\section{HCl window for selective InP growth}

An InP crystal grows in a mask opening from InCl and P$_4$, while small InP nuclei sit on the mask beside it. A suitable HCl pressure lets the crystal grow and makes the nuclei dissolve. The reaction, written in the etching direction for one formula unit, is
\begin{equation}
\mathrm{InP(s)}+\mathrm{HCl}\rightleftharpoons \mathrm{InCl}+\tfrac14\,\mathrm{P_4}+\tfrac12\,\mathrm{H_2}.
\end{equation}

The premises are:
\begin{itemize}
\item The gases are ideal, and crystal and nuclei share one temperature $T$.
\item All pressures are partial pressures at the surface. The gas is a reservoir, so a dissolving nucleus does not change them.
\item The solid is stoichiometric, unstrained and incompressible, with volume $V$ per formula unit.
\item Its surface energy $g$ per area is isotropic and independent of size and of gas composition. The contact line carries no energy of its own.
\item Net exchange with the gas runs in the direction that lowers the Gibbs energy.
\end{itemize}
The letter $p$ without a label means the HCl pressure. The standard pressure is $p^\circ$, and chemical potentials $\mu$ are counted per particle.

\subsection{Problem 1: the flat crystal at rest}

Find the HCl pressure $P_0$ at which a flat crystal neither grows nor etches, and the direction of the reaction on either side of it.

\textbf{Solution.} Define the etching affinity as the Gibbs energy released when one formula unit leaves the flat crystal:
\begin{equation}
A_\infty=\mu_{\mathrm{InP}}+\mu_{\mathrm{HCl}}-\mu_{\mathrm{InCl}}-\tfrac14\mu_{\mathrm{P_4}}-\tfrac12\mu_{\mathrm{H_2}}.
\end{equation}
A positive $A_\infty$ means etching and a negative one means growth. Each gas obeys $\mu_i=\mu_i^\circ+k_BT\ln(p_i/p^\circ)$. Collect the pressure-independent terms in the equilibrium constant $K$:
\begin{equation}
k_BT\ln K=\mu_{\mathrm{InP}}+\mu_{\mathrm{HCl}}^\circ-\mu_{\mathrm{InCl}}^\circ-\tfrac14\mu_{\mathrm{P_4}}^\circ-\tfrac12\mu_{\mathrm{H_2}}^\circ .
\end{equation}
Here $\mu_{\mathrm{InP}}$ belongs to the flat solid at the total pressure of the reactor. The affinity becomes
\begin{equation}
A_\infty=k_BT\ln\frac{K\,(p/p^\circ)}{(p_{\mathrm{InCl}}/p^\circ)(p_{\mathrm{P_4}}/p^\circ)^{1/4}(p_{\mathrm{H_2}}/p^\circ)^{1/2}} .
\end{equation}
It vanishes at
\begin{equation}
P_0=\frac{p^\circ}{K}\,\frac{p_{\mathrm{InCl}}}{p^\circ}\left(\frac{p_{\mathrm{P_4}}}{p^\circ}\right)^{1/4}\left(\frac{p_{\mathrm{H_2}}}{p^\circ}\right)^{1/2},
\end{equation}
and therefore
\begin{equation}
A_\infty=k_BT\ln\frac{p}{P_0}.
\end{equation}
The flat crystal grows for $p<P_0$ and etches for $p>P_0$.

With the dimensional constant $K_p=K(p^\circ)^{3/4}$ the same result reads $P_0=p_{\mathrm{InCl}}\,p_{\mathrm{P_4}}^{1/4}\,p_{\mathrm{H_2}}^{1/2}/K_p$.

\subsection{Problem 2: the surface cost of a nucleus on the mask}

A nucleus is a spherical cap with radius of curvature $r$ and contact angle $\theta$, measured through the solid, with $0<\theta<\pi$. Find how much surface energy is released per formula unit removed. Let $\theta$ stay fixed as the cap shrinks.

\textbf{Solution.} Write $q=\cos\theta$. Measured from the centre of the sphere, the cap extends from height $rq$ to height $r$. Its volume is
\begin{equation}
\int_{rq}^{r}\pi(r^2-z^2)\,dz=\frac{\pi r^3}{3}\,(2-3q+q^3),
\end{equation}
so it contains
\begin{equation}
N=\frac{\pi r^3}{3V}\,(2-3q+q^3)
\end{equation}
formula units.

The curved face has area $2\pi r^2(1-q)$. The base has area $\pi r^2(1-q^2)$ and replaces a mask--gas interface of energy $\sigma_m$ by a solid--mask interface of energy $\sigma_i$. Young's law, $\sigma_m-\sigma_i=gq$, gives the total surface energy
\begin{equation}
S=2\pi r^2(1-q)\,g-\pi r^2(1-q^2)\,gq=\pi r^2g\,(2-3q+q^3).
\end{equation}
The same angular factor stands in $N$ and in $S$, so it cancels in the derivative:
\begin{equation}
\frac{dS}{dN}=\frac{dS/dr}{dN/dr}=\frac{2\pi rg}{\pi r^2/V}=\frac{2gV}{r}.
\end{equation}
The mask material, which enters through $\theta$, changes the number of formula units at a given $r$ but leaves the surface energy per removed unit unchanged. In what follows, the radius of a nucleus means its radius of curvature.

\subsection{Problem 3: the pressure that dissolves a nucleus}

Find the HCl pressure above which a nucleus of radius $r$ dissolves. Show that it then disappears completely.

\textbf{Solution.} Building a nucleus of $N$ units from the gas reverses the etching reaction $N$ times and creates the surface energy $S$. The Gibbs energy of formation is
\begin{equation}
G=N A_\infty+S .
\end{equation}
Removing one unit releases
\begin{equation}
A_r=\frac{dG}{dN}=k_BT\ln\frac{p}{P_0}+\frac{2gV}{r}.
\end{equation}
The nucleus shrinks if $A_r>0$, that is, if
\begin{equation}
p>p_r=P_0\exp\left(-\frac{2gV}{r\,k_BT}\right).
\end{equation}
The exponent is negative because the curved solid has the higher chemical potential, so less HCl is needed to dissolve it.

At fixed $p$, the term $2gV/r$ rises as $r$ falls. A nucleus that has begun to shrink therefore keeps a positive affinity and goes on shrinking, within this continuum description, until it is gone. For the same reason $G$ has a maximum in $N$ where $A_r=0$: a nucleus at rest with the gas is in unstable equilibrium.

\subsection{Problem 4: the window and a choice inside it}

All mask nuclei with radius up to $R$ are to dissolve while the flat crystal grows. Find the permitted HCl pressures. Then find the pressure at which the smaller of two driving energies is as large as possible: that for growth of the crystal, and that for dissolution of a nucleus of radius $R$.

\textbf{Solution.} Since $p_r$ increases with $r$, the largest nucleus sets the lower edge. Growth of the crystal sets the upper edge:
\begin{equation}
P_0\exp\left(-\frac{2gV}{R\,k_BT}\right)<p<P_0 .
\end{equation}
Below the lower edge, nuclei of radius $R$ grow together with the crystal. Above the upper edge, crystal and nuclei both etch.

Inside the window the two driving energies per formula unit are
\begin{equation}
-A_\infty=k_BT\ln\frac{P_0}{p},\qquad A_R=k_BT\ln\frac{p}{p_R}.
\end{equation}
Both are positive, and their sum is independent of $p$:
\begin{equation}
-A_\infty+A_R=\frac{2gV}{R}.
\end{equation}
Whatever drives the crystal to grow is thus taken from what drives the nucleus to dissolve. The smaller term cannot exceed half the sum, and it reaches half when the two are equal. The pressure sought is the geometric mean of the edges:
\begin{equation}
p_m=\sqrt{P_0\,p_R}=P_0\exp\left(-\frac{gV}{R\,k_BT}\right).
\end{equation}
At $p_m$ the condition $A_r=0$ gives $r=2R$. Nuclei below twice the design radius dissolve, and those above it grow.

\subsection{Problem 5: drift of the supply}

HCl is held at $p_m$ while the InCl or the P$_4$ pressure drifts by a factor. Find the factors for which the selective condition for radius $R$ survives.

\textbf{Solution.} Let the drift multiply $P_0$ by $s$. The lower edge is proportional to $P_0$, so both edges move by the same factor, and the condition becomes $s\,p_R<p_m<s\,P_0$. With
\begin{equation}
x=\frac{2gV}{R\,k_BT}
\end{equation}
this is
\begin{equation}
e^{-x/2}<s<e^{x/2}.
\end{equation}
A change of InCl by a factor $a$ gives $s=a$. A change of P$_4$ by a factor $b$ gives $s=b^{1/4}$. The separate tolerances are therefore
\begin{equation}
e^{-x/2}<a<e^{x/2},\qquad e^{-2x}<b<e^{2x}.
\end{equation}
On a logarithmic scale the P$_4$ tolerance is four times as wide as the InCl tolerance. If the supply falls below its lower limit, the crystal etches. If it rises above its upper limit, nuclei of radius $R$ grow.

\subsection{Problem 6: InP at 650~$^\circ$C}

Apply the result to a model of InP growth at 650~$^\circ$C, or 923.15~K. The surface pressures are 500~Pa of InCl, 500~Pa of P$_4$ and 90000~Pa of H$_2$, with $p^\circ={}$100000~Pa. Nuclei up to $R={}$5~nm are to be removed. The model takes three assumed parameters: $K={}$2, $g={}$1~J/m$^2$ and $V={}$0.05~nm$^3$. The numbers below belong to this model.

\textbf{Solution.} The formula of Problem 1 gives the upper edge,
\begin{equation}
P_0=63.1\ \mathrm{Pa}.
\end{equation}
The surface energy released per formula unit at radius $R$ is $2gV/R={}$125~meV, which corresponds to $x={}$1.57. The lower edge is
\begin{equation}
p_R=P_0e^{-x}=13.1\ \mathrm{Pa}.
\end{equation}
The selective window for the HCl pressure is therefore
\begin{equation}
13.1\ \mathrm{Pa}<p<63.1\ \mathrm{Pa}.
\end{equation}
Equal driving energies require $p_m={}$28.8~Pa. At this setting the crystal gains 62.4~meV per formula unit added, and a nucleus of radius $R$ releases the same energy per formula unit removed.

The lower edge depends on the largest nucleus to be removed:

\begin{center}
\begin{tabular}{cc}
Largest radius (nm) & Lower edge (Pa)\\
\hline
2.5 & 2.73\\
5.0 & 13.1\\
10 & 28.8
\end{tabular}
\end{center}

The last row equals $p_m$, since doubling the radius halves the exponent. Larger nuclei raise the lower edge towards $P_0$ and narrow the window.

The selective window, which lies between the curves for $p_R$ and $P_0$, narrows from below as $R$ increases, and the pressure $p_m$ of equal driving energies rises towards $P_0$ as well. The three pressures are plotted against the largest radius to be removed, at 650~$^\circ$C with 500~Pa of InCl, 500~Pa of P$_4$ and 90000~Pa of H$_2$, and with the assumed $K$, $g$ and $V$ held fixed.

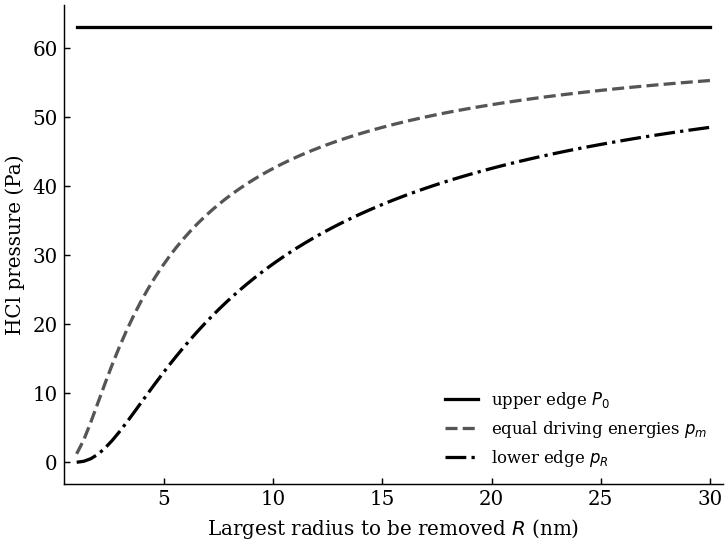

With HCl held at $p_m$, the InCl pressure may change by a factor between 0.456 and 2.19 if the other pressures stay fixed. For P$_4$ alone the factor lies between 0.0434 and 23.1. Within these limits the flat crystal grows and nuclei up to the design radius dissolve.